# Permittivity increase in a laterally held GaN buffer

A $c$-plane layer whose lateral dimensions are fixed, and whose normal stress is zero, has the low-frequency permittivity

$$\varepsilon_\text{eff}=\varepsilon_{33}^{S}+\frac{e_{33}^2}{C_{33}} .$$

Axis 3 is the polar axis and the layer normal. $S$ is strain, $T$ is stress (tension positive), $E$ is the field and $D$ the displacement. Permittivities are absolute and are divided by $\varepsilon_0$ where numbers are given. "Low-frequency" means that the thickness is in mechanical equilibrium at each value of the voltage. The layer contains no mobile charge, and the response is linear.

## Comments on the statement

**1. "Laterally fixed": the misfit strain may be nonzero.** Let the substrate impose $S_1=S_2=s$. The two relations along the normal are

$$T_3=2C_{13}s+C_{33}S_3-e_{33}E_3,$$
$$D_3=P_0+2e_{31}s+e_{33}S_3+\varepsilon_{33}^{S}E_3 .$$

Setting $T_3=0$ gives $S_3=(e_{33}E_3-2C_{13}s)/C_{33}$, and therefore

$$D_3=P_0+2\left(e_{31}-\frac{C_{13}e_{33}}{C_{33}}\right)s+\left(\varepsilon_{33}^{S}+\frac{e_{33}^2}{C_{33}}\right)E_3 .$$

The spontaneous polarisation $P_0$ and the misfit term shift $D_3$. Since $s$ does not change with the field, neither enters the slope $dD_3/dE_3$.

**2. "Permittivity": the thickness changes while the voltage is applied.** Take plates on both faces, a voltage $V$, and a thickness $t_0(1+S)$, where $S$ is counted from equilibrium at $V=0$. The electric enthalpy per plate area is

$$G=\tfrac12 t_0C_{33}S^2-V(P_0'+e_{33}S)-\frac{\varepsilon_{33}^{S}V^2}{2t_0(1+S)} ,$$

where $P_0'$ is the polarisation at $V=0$. The plate charge per area is $-\partial G/\partial V$, and equilibrium requires $\partial G/\partial S=0$. To first order this gives $S=e_{33}V/(C_{33}t_0)$. The changing thickness in the last term acts on $S$ at order $V^2$. The differential capacitance per area at $V=0$ is therefore $\varepsilon_\text{eff}/t_0$, with the original thickness.

**3. "$C_{33}$": the stiffness at constant field.** With the plates isolated, $D_3$ is fixed instead, and a strain change produces $dE_3=-e_{33}\,dS_3/\varepsilon_{33}^{S}$. The stiffness becomes

$$C_{33}^{D}=C_{33}+\frac{e_{33}^2}{\varepsilon_{33}^{S}},\qquad
\frac{\varepsilon_\text{eff}}{\varepsilon_{33}^{S}}=\frac{C_{33}^{D}}{C_{33}} .$$

The relative increase in permittivity on mechanical release equals the relative increase in stiffness on electrical isolation. Putting $C_{33}^{D}$ into the denominator of the first formula would make the increment too small.

## A two-bond cell that shows the result

**4. Two bonds suffice.** Stack charged planes along axis 3. Going up, a plane of charge $-q$ per cell area $A$ is followed at distance $b_1$ by a plane of charge $+q$, and at a further distance $b_2$ by the next negative plane. The cell length is $\ell=b_1+b_2$, and $f=b_1/\ell$. The bonds lengthen by $x_1$ and $x_2$ and have force constants $k_1$ and $k_2$, defined at zero voltage. The ionic charges are rigid, and a uniform background supplies $\varepsilon_\infty$.

For a nonzero increment, both the cell length and $f$ must be able to change. If the cell length changed at fixed $f$, the polarisation derived in the next comment would stay constant, and there would be no piezoelectric effect. If the cell length were fixed, there would be no strain.

**5. The polarisation follows the fractional position.** A cell has dipole $qb_1$ and volume $A\ell$, so $P=qb_1/(A\ell)$. Another choice of cell adds a multiple of $q/A$, which is constant because $A$ is held. To first order,

$$\Delta P=\frac{q}{A\ell}\left[(1-f)x_1-fx_2\right].$$

The weights $1-f$ and $-f$ account for the change in cell length. Using $qx_1/(A\ell)$ would omit the dilution of the existing dipole.

**6. The free cell is solved bond by bond.** At a fixed voltage $v=E\ell$ per cell, the part of the enthalpy that determines the linear displacements is

$$g=\tfrac12k_1x_1^2+\tfrac12k_2x_2^2-qE\left[(1-f)x_1-fx_2\right].$$

With no external force, both derivatives vanish:

$$x_1=\frac{(1-f)qE}{k_1},\qquad x_2=-\frac{fqE}{k_2}.$$

Inserting these into $\Delta P$ gives the permittivity of the free cell directly:

$$\varepsilon_\text{free}=\varepsilon_\infty+\frac{q^2}{A\ell}\left[\frac{(1-f)^2}{k_1}+\frac{f^2}{k_2}\right].$$

No piezoelectric coefficient has been used.

**7. The three coefficients come from separate conditions.**

- *Fixed cell length, field applied.* Here $x_2=-x_1$, so $x_1=qE/(k_1+k_2)$ and
$$\varepsilon_{33}^{S}=\varepsilon_\infty+\frac{q^2}{A\ell(k_1+k_2)} .$$
- *Zero field, strain applied.* Both bonds carry the same force, so $x_1=\ell S\,k_2/(k_1+k_2)$ and $x_2=\ell S\,k_1/(k_1+k_2)$. The polarisation per strain is
$$e_{33}=\frac qA\left(\frac{k_2}{k_1+k_2}-f\right).$$
- *The same strain, force recorded.* The bonds act in series, and the stress per strain is
$$C_{33}=\frac{\ell}{A}\,\frac{k_1k_2}{k_1+k_2}.$$

**8. The comparison is an identity.** Subtract the fixed-length permittivity from the free one and use a common denominator:

$$\varepsilon_\text{free}-\varepsilon_{33}^{S}
=\frac{q^2}{A\ell}\,\frac{\left[(1-f)k_2-fk_1\right]^2}{k_1k_2(k_1+k_2)}
=\frac{e_{33}^2}{C_{33}} .$$

The general statement therefore holds in this cell for all positive force constants and every $f$ between 0 and 1.

**9. Numbers for a model cell.** All parameters here are assumed: $A$ = 0.1 nm², $b_1$ = 0.1 nm, $b_2$ = 0.15 nm, $k_1$ = 250 N/m, $k_2$ = 450 N/m, a plane charge of 2 elementary charges per cell, and $\varepsilon_\infty/\varepsilon_0$ = 5.

| Quantity | Value |
|---|---|
| $\varepsilon_{33}^{S}/\varepsilon_0$, fixed length | 5.6627 |
| $e_{33}$ | 0.7782 C/m² |
| $C_{33}$ | 401.8 GPa |
| $e_{33}^2/(C_{33}\varepsilon_0)$ | 0.1702 |
| General statement, $\varepsilon_\text{eff}/\varepsilon_0$ | 5.8329 |
| Bond-by-bond solution, $\varepsilon_\text{free}/\varepsilon_0$ | 5.8329 |

In a field of 0.1 V/nm the free bonds change by $x_1$ = 7.69 × 10⁻⁵ nm and $x_2$ = −2.85 × 10⁻⁵ nm. At fixed cell length the changes would be plus and minus 4.58 × 10⁻⁵ nm.

## Comments on what the cell reveals

**10. Ionic motion is not counted twice.** Ions move in $\varepsilon_{33}^{S}$ and again in $e_{33}$. To separate the motions, write

$$x_1=y+\frac{k_2}{k_1+k_2}\,\ell S,\qquad x_2=-y+\frac{k_1}{k_1+k_2}\,\ell S .$$

The cross terms in $y$ and $S$ cancel, and the elastic energy becomes

$$\tfrac12(k_1+k_2)y^2+\tfrac12\,\frac{k_1k_2}{k_1+k_2}\,(\ell S)^2 .$$

The coordinate $y$ supplies the ionic part of $\varepsilon_{33}^{S}$, and $S$ supplies the increment. Their contributions add because the energy contains no product $yS$.

**11. The increment can vanish in a polar cell.** Substituting $f=b_1/\ell$ gives

$$e_{33}=\frac qA\,\frac{k_2b_2-k_1b_1}{(k_1+k_2)\,\ell}.$$

For $k_1b_1=k_2b_2$ both bonds stretch by the same fraction. The fractional position then stays fixed under strain, and $\varepsilon_\text{eff}=\varepsilon_{33}^{S}$, even if $b_1\neq b_2$. Reversing the sign of $e_{33}$ leaves the increment unchanged, because the coefficient enters squared.

The force constant $k_2$ is varied in the plot of the free and fixed-length permittivities of the model cell, with $k_1$ = 250 N/m, $b_1$ = 0.1 nm, $b_2$ = 0.15 nm, $A$ = 0.1 nm², a plane charge of 2 elementary charges per cell and $\varepsilon_\infty/\varepsilon_0$ = 5 held fixed. The two curves touch at $k_2$ = 167 N/m, where $k_1b_1=k_2b_2$, and the free cell has the larger permittivity on both sides of this point.

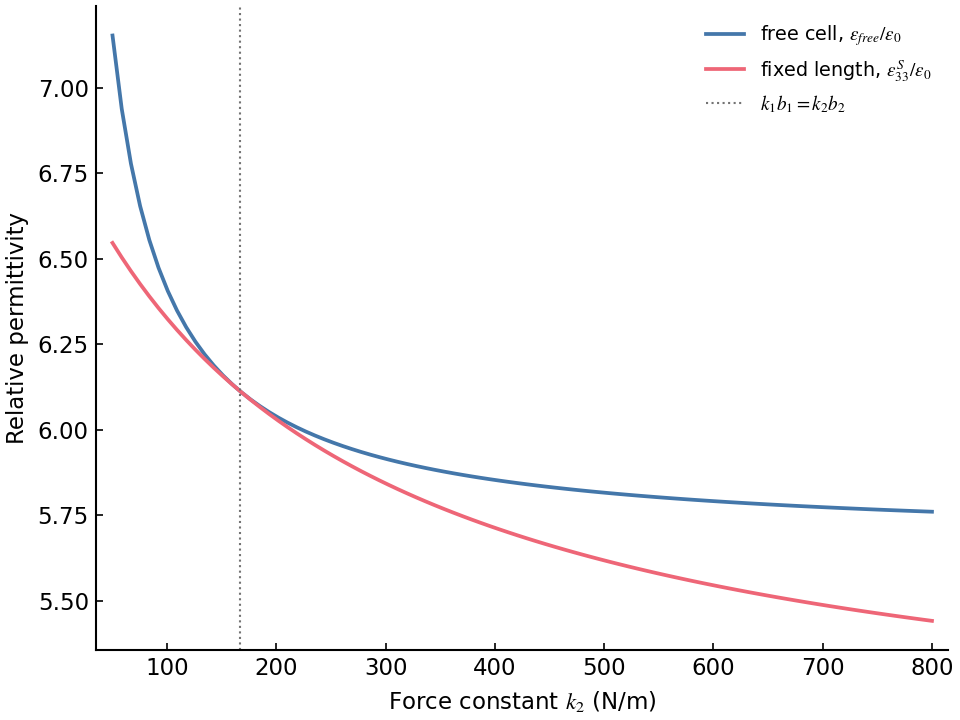

**12. Coupling the two bonds changes $C_{33}$ alone.** Add a spring $k_3$ across the whole cell, with energy $\tfrac12k_3(x_1+x_2)^2$. The three constants now represent any quadratic energy in $x_1$ and $x_2$. The new term depends on $S$ but not on $y$, so $\varepsilon_{33}^{S}$ and $e_{33}$ keep their forms, while

$$C_{33}=\frac{\ell}{A}\left(k_3+\frac{k_1k_2}{k_1+k_2}\right).$$

The general statement holds again, provided the quadratic energy is positive for every nonzero displacement.

## Application and boundary condition

**13. A GaN buffer.** Take $\varepsilon_{33}^{S}/\varepsilon_0$ = 10.4 (compiled value, Ioffe Institute) and $C_{33}$ = 398 GPa (compiled value, Oses 2018). Reading these as constant-strain and constant-field values is an assumption. With an assumed $e_{33}$ of 1 C/m², the model buffer has

$$\frac{e_{33}^2}{C_{33}\varepsilon_0}\ =\ \text{increment in relative permittivity}$$

equal to 0.284, and $\varepsilon_\text{eff}/\varepsilon_0$ = 10.68. The relative increase is 2.73 %.

For a thickness of 2000 nm, the capacitance per area rises from 4.604 × 10⁻⁵ F/m² with the thickness fixed to 4.730 × 10⁻⁵ F/m² with the upper face free. The thickness change is

$$\Delta t=t_0S=\frac{e_{33}V}{C_{33}},$$

which does not contain $t_0$. At 100 V, applied so that the field points along the positive polar axis, it is 0.251 nm in this linear model.

**14. Releasing the sides adds another term.** Suppose now that the lateral stress also vanishes. The lateral strain $s$ produced by the field satisfies

$$(C_{11}+C_{12})s+C_{13}S_3-e_{31}E_3=0,$$

together with $2C_{13}s+C_{33}S_3=e_{33}E_3$. Eliminating both strains gives

$$\varepsilon_{33}^{T}=\varepsilon_{33}^{S}+\frac{e_{33}^2}{C_{33}}
+\frac{2\left(e_{31}-C_{13}e_{33}/C_{33}\right)^2}{C_{11}+C_{12}-2C_{13}^2/C_{33}} .$$

Mechanical stability makes the last denominator positive, so the added term cannot be negative. The laterally held layer thus lies between two limits: $\varepsilon_{33}^{S}\le\varepsilon_\text{eff}\le\varepsilon_{33}^{T}$. A permittivity that refers to a fully stress-free crystal already contains both increments, and adding $e_{33}^2/C_{33}$ to it would count the normal strain twice.